# Diattenuation and retardance from Pauli pupil coefficients

## Statement

At one point of the pupil let the Jones matrix be

$$J=a_0\,\mathbb 1+\mathbf a\cdot\boldsymbol\sigma ,\qquad \mathbf a=(a_1,a_2,a_3),$$

with complex $a_0$ and $a_j$, not all zero. Its intensity diattenuation is

$$D=\frac{\left|\,2\,\mathrm{Re}(a_0^*\mathbf a)+i\,\mathbf a^*\times\mathbf a\,\right|}{|a_0|^2+|\mathbf a|^2}. \tag{1}$$

For $a_0\neq0$ write $\mathbf b=\mathbf a/a_0=\mathbf u+i\mathbf v$ with real $\mathbf u,\mathbf v$. Then

$$D=\frac{2\sqrt{|\mathbf u|^2+|\mathbf u\times\mathbf v|^2}}{1+|\mathbf u|^2+|\mathbf v|^2}. \tag{2}$$

If in addition $|\mathbf b|<1$, the retardance $\delta$ obeys

$$\tan\frac{\delta}{2}=\left|\mathbf v-t\,\mathbf u\right|,\qquad t=\frac{-2\,\mathbf u\cdot\mathbf v}{|z|+\mathrm{Re}\,z},\qquad z=1-\mathbf b\cdot\mathbf b . \tag{3}$$

For $|\mathbf b|\to0$ these reduce to

$$D=2|\mathbf u|\,\bigl(1+O(|\mathbf b|^2)\bigr),\qquad \delta=2|\mathbf v|\,\bigl(1+O(|\mathbf b|^2)\bigr), \tag{4}$$

that is, $D\to2|\mathrm{Re}(\mathbf a/a_0)|$ and $\delta\to2|\mathrm{Im}(\mathbf a/a_0)|$.

## Premises and conventions

1. $J$ maps the two field components in an orthonormal transverse basis at the entrance to those in an orthonormal transverse basis at the exit. Transmitted power is proportional to $\mathbf E'^\dagger\mathbf E'$ with a factor that does not depend on polarisation.
2. The Pauli matrices are numbered in the Stokes order:
$$\sigma_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \sigma_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \sigma_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.$$
They satisfy $\sigma_j^2=\mathbb 1$ and $\sigma_1\sigma_2=i\sigma_3=-\sigma_2\sigma_1$, with cyclic permutations.
3. A dot or cross product involves no conjugation unless a star is written. The norm is $|\mathbf a|^2=\mathbf a^*\cdot\mathbf a$.
4. Diattenuation is $D=(T_{\max}-T_{\min})/(T_{\max}+T_{\min})$, where $T$ is the power transmission and the extremes run over all fully polarised inputs.
5. Retardance is defined by the polar decomposition $J=UP$, with $U$ unitary and $P=\sqrt{J^\dagger J}$. It is the angle $\delta\in[0,\pi]$ between the two eigenvalues of $U$ on the unit circle, and refers to the chosen pair of bases.
6. Fields vary as $e^{-i\omega t}$, so an additional optical path $w$ multiplies the amplitude by $e^{2\pi i w/\lambda}$.

## Proof of the diattenuation formula

**Product rule.** Premise 2 gives, for any complex vectors $\mathbf p,\mathbf q$,

$$(\mathbf p\cdot\boldsymbol\sigma)(\mathbf q\cdot\boldsymbol\sigma)=\mathbf p\cdot\mathbf q\,\mathbb 1+i(\mathbf p\times\mathbf q)\cdot\boldsymbol\sigma. \tag{5}$$

The equal-index terms form the dot product, and the unequal-index terms form the cross product.

**The power matrix.** Since the Pauli matrices are Hermitian, $J^\dagger=a_0^*\mathbb 1+\mathbf a^*\cdot\boldsymbol\sigma$. Multiplying out and applying (5) to the last product,

$$\begin{aligned}
J^\dagger J&=|a_0|^2\mathbb 1+(a_0^*\mathbf a+a_0\mathbf a^*)\cdot\boldsymbol\sigma+(\mathbf a^*\cdot\boldsymbol\sigma)(\mathbf a\cdot\boldsymbol\sigma)\\
&=m_0\mathbb 1+\mathbf m\cdot\boldsymbol\sigma,
\end{aligned}$$

$$m_0=|a_0|^2+|\mathbf a|^2,\qquad \mathbf m=2\,\mathrm{Re}(a_0^*\mathbf a)+i\,\mathbf a^*\times\mathbf a. \tag{6}$$

The vector $\mathbf m$ is real. With $\mathbf a=\mathbf p+i\mathbf q$ for real $\mathbf p,\mathbf q$,

$$\mathbf a^*\times\mathbf a=i\,\mathbf p\times\mathbf q-i\,\mathbf q\times\mathbf p=2i\,\mathbf p\times\mathbf q,
\qquad i\,\mathbf a^*\times\mathbf a=-2\,\mathbf p\times\mathbf q .$$

**Extremes.** For a unit input $\mathbf E$ the transmission is $T=\mathbf E^\dagger J^\dagger J\,\mathbf E$. Its extremes are the eigenvalues of the Hermitian matrix $J^\dagger J$, reached at the eigenvectors. By (5), $(\mathbf m\cdot\boldsymbol\sigma)^2=|\mathbf m|^2\mathbb 1$. As $\mathbf m\cdot\boldsymbol\sigma$ is also traceless, its eigenvalues are $\pm|\mathbf m|$. Therefore

$$T_{\max}=m_0+|\mathbf m|,\qquad T_{\min}=m_0-|\mathbf m|,\qquad D=\frac{|\mathbf m|}{m_0},$$

which is (1).

**Scaled form.** Divide numerator and denominator of (1) by $|a_0|^2$. Since $a_0^*\mathbf a/|a_0|^2=\mathbf b$ and $\mathbf a^*\times\mathbf a/|a_0|^2=\mathbf b^*\times\mathbf b$,

$$\frac{\mathbf m}{|a_0|^2}=2\mathbf u-2\,\mathbf u\times\mathbf v .$$

The two terms are orthogonal, so their squared lengths add. This gives (2).

**Small coefficients.** From $|\mathbf u\times\mathbf v|\le|\mathbf u||\mathbf v|$,

$$\frac{2|\mathbf u|}{1+|\mathbf b|^2}\le D\le\frac{2|\mathbf u|\sqrt{1+|\mathbf v|^2}}{1+|\mathbf b|^2}\le2|\mathbf u| .$$

Hence

$$0\le2|\mathbf u|-D\le2|\mathbf u||\mathbf b|^2, \tag{7}$$

which proves the first half of (4).

## Proof of the retardance formula

The factor $a_0$ changes $U$ by a common phase, which leaves $\delta$ unchanged. It suffices to treat $K=\mathbb 1+\mathbf b\cdot\boldsymbol\sigma=UP$.

**Inverse.** By (5), $(\mathbb 1+\mathbf b\cdot\boldsymbol\sigma)(\mathbb 1-\mathbf b\cdot\boldsymbol\sigma)=z\,\mathbb 1$, and $\det K=z$. Because $|\mathbf b\cdot\mathbf b|\le|\mathbf b|^2<1$, $\mathrm{Re}\,z>0$. Thus $K$ is invertible and $z=|z|e^{i\psi}$ with $|\psi|<\pi/2$.

**Unitary factor.** The Cayley–Hamilton theorem for the positive definite $2\times2$ matrix $P$ gives $P+(\det P)P^{-1}=(\mathrm{tr}\,P)\mathbb 1$. Multiply from the left by $U$. Here $UP=K$, $UP^{-1}=(K^\dagger)^{-1}$ and $\det P=|z|$, so

$$\begin{aligned}
(\mathrm{tr}\,P)\,U&=K+|z|(K^\dagger)^{-1}\\
&=\mathbb 1+\mathbf b\cdot\boldsymbol\sigma+e^{i\psi}(\mathbb 1-\mathbf b^*\cdot\boldsymbol\sigma)\\
&=2e^{i\psi/2}\left[\cos\tfrac\psi2\,\mathbb 1+i\,\mathrm{Im}\!\left(e^{-i\psi/2}\mathbf b\right)\cdot\boldsymbol\sigma\right].
\end{aligned}$$

The second line uses $|z|/z^*=e^{i\psi}$. Moreover,

$$\mathrm{Im}(e^{-i\psi/2}\mathbf b)=\cos\tfrac\psi2\,(\mathbf v-t\,\mathbf u),\qquad t=\tan\tfrac\psi2=\frac{\mathrm{Im}\,z}{|z|+\mathrm{Re}\,z},$$

and $\mathrm{Im}\,z=-2\,\mathbf u\cdot\mathbf v$. Up to a positive factor and a common phase, $U$ is therefore $\mathbb 1+i(\mathbf v-t\mathbf u)\cdot\boldsymbol\sigma$. Its eigenvalues are $1\pm i|\mathbf v-t\mathbf u|$, with phases $\pm\arctan|\mathbf v-t\mathbf u|$. Their difference is $\delta$, which proves (3).

**Small coefficients.** Both $|z|$ and $\mathrm{Re}\,z$ are at least $1-|\mathbf b|^2$, hence $|t|\le|\mathbf u||\mathbf v|/(1-|\mathbf b|^2)$ and

$$\bigl|\tan\tfrac\delta2-|\mathbf v|\bigr|\le\frac{|\mathbf u|^2|\mathbf v|}{1-|\mathbf b|^2}.$$

With $\arctan y=y+O(y^3)$ this proves the second half of (4).

## Illustration: edge of an antireflection-coated ArF pupil

Take a pupil of numerical aperture 1.35 at wavelength 193 nm, and its edge point on the $x$ axis. There $x$ is the radial and $y$ the tangential direction. The coatings are represented by a model matrix with assumed amplitude transmissions $\tau_x=$ 0.90 and $\tau_y=$ 0.96, and an assumed path difference $w_c=$ 4 nm between $x$ and $y$. They are followed by a lossless birefringent element whose axes are the diagonals $(\hat x\pm\hat y)/\sqrt2$, with assumed path difference $w_b=$ 3 nm. Thus

$$J=e^{i\beta\sigma_2}\begin{pmatrix}\tau_xe^{i\gamma}&0\\0&\tau_ye^{-i\gamma}\end{pmatrix},\qquad \gamma=\frac{\pi w_c}{\lambda},\quad\beta=\frac{\pi w_b}{\lambda}.$$

**Pauli coefficients.** The coating matrix is $c_0\mathbb 1+c_1\sigma_1$ with $c_{0,1}=(\tau_xe^{i\gamma}\pm\tau_ye^{-i\gamma})/2$. Multiplying by $\cos\beta\,\mathbb 1+i\sin\beta\,\sigma_2$ and using $\sigma_2\sigma_1=-i\sigma_3$,

$$a_0=c_0\cos\beta,\quad a_1=c_1\cos\beta,\quad a_2=ic_0\sin\beta,\quad a_3=c_1\sin\beta .$$

Let $g=c_1/c_0=g_r+ig_i$ and $s=\tan\beta$. Then $\mathbf b=(g,\,is,\,gs)$, where

$$g_r=\frac{\tau_x^2-\tau_y^2}{N},\quad g_i=\frac{2\tau_x\tau_y\sin2\gamma}{N},\quad N=\tau_x^2+\tau_y^2+2\tau_x\tau_y\cos2\gamma .$$

| component | $\mathbf u$ | $\mathbf v$ |
|---|---|---|
| 1 | −0.03240 | 0.06513 |
| 2 | 0 | 0.04887 |
| 3 | −0.001583 | 0.003183 |

**Diattenuation.** Here $|\mathbf u|^2=g_r^2(1+s^2)$ and $\mathbf u\times\mathbf v=g_r(-s^2,0,s)$. The root in (2) is therefore $|g_r|(1+s^2)$, and the denominator is $(1+s^2)(1+|g|^2)$. The result is

$$D=\frac{2|g_r|}{1+|g|^2}=\frac{|\tau_x^2-\tau_y^2|}{\tau_x^2+\tau_y^2}=0.064449.$$

The birefringent element cancels out, as it must: a unitary factor on the left leaves $J^\dagger J$ unchanged. The first-order form gives $2|\mathbf u|=$ 0.064867, which is higher by 0.65 %. The difference, 4.18 × 10⁻⁴, lies below the bound $2|\mathbf u||\mathbf b|^2=$ 4.99 × 10⁻⁴ from (7).

The exact diattenuation stays level as the coating path difference $w_c$ grows, while the first-order form $2|\mathbf u|$ climbs away from it. Both are plotted against $w_c$ at fixed $\tau_x=$ 0.90, $\tau_y=$ 0.96 and $w_b=$ 3 nm, and the vertical line marks the value of $w_c$ used here.

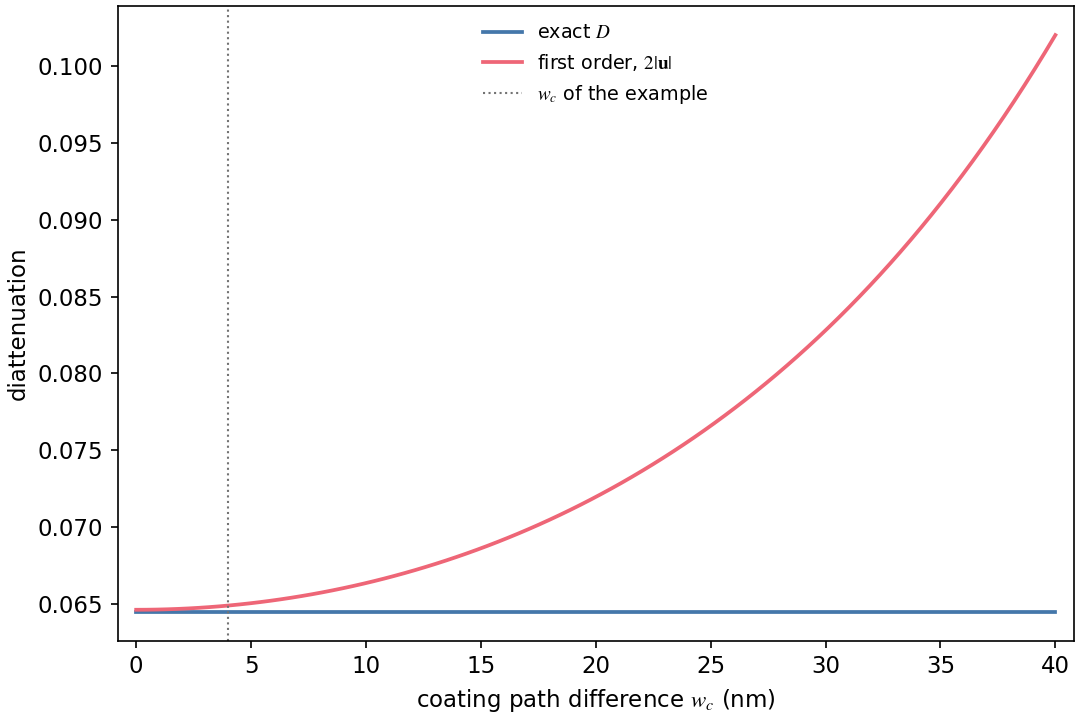

**Retardance.** Equation (3) gives $\delta=$ 0.16274 rad, equivalent to a path difference $\lambda\delta/2\pi=$ 4.999 nm. The first-order form gives $2|\mathbf v|=$ 0.16299 rad. As a check, the unitary factor of $J$ is $e^{i\beta\sigma_2}e^{i\gamma\sigma_1}$. It has determinant 1 and trace $2\cos\beta\cos\gamma$, so $\cos(\delta/2)=\cos\beta\cos\gamma$, which yields the same $\delta$.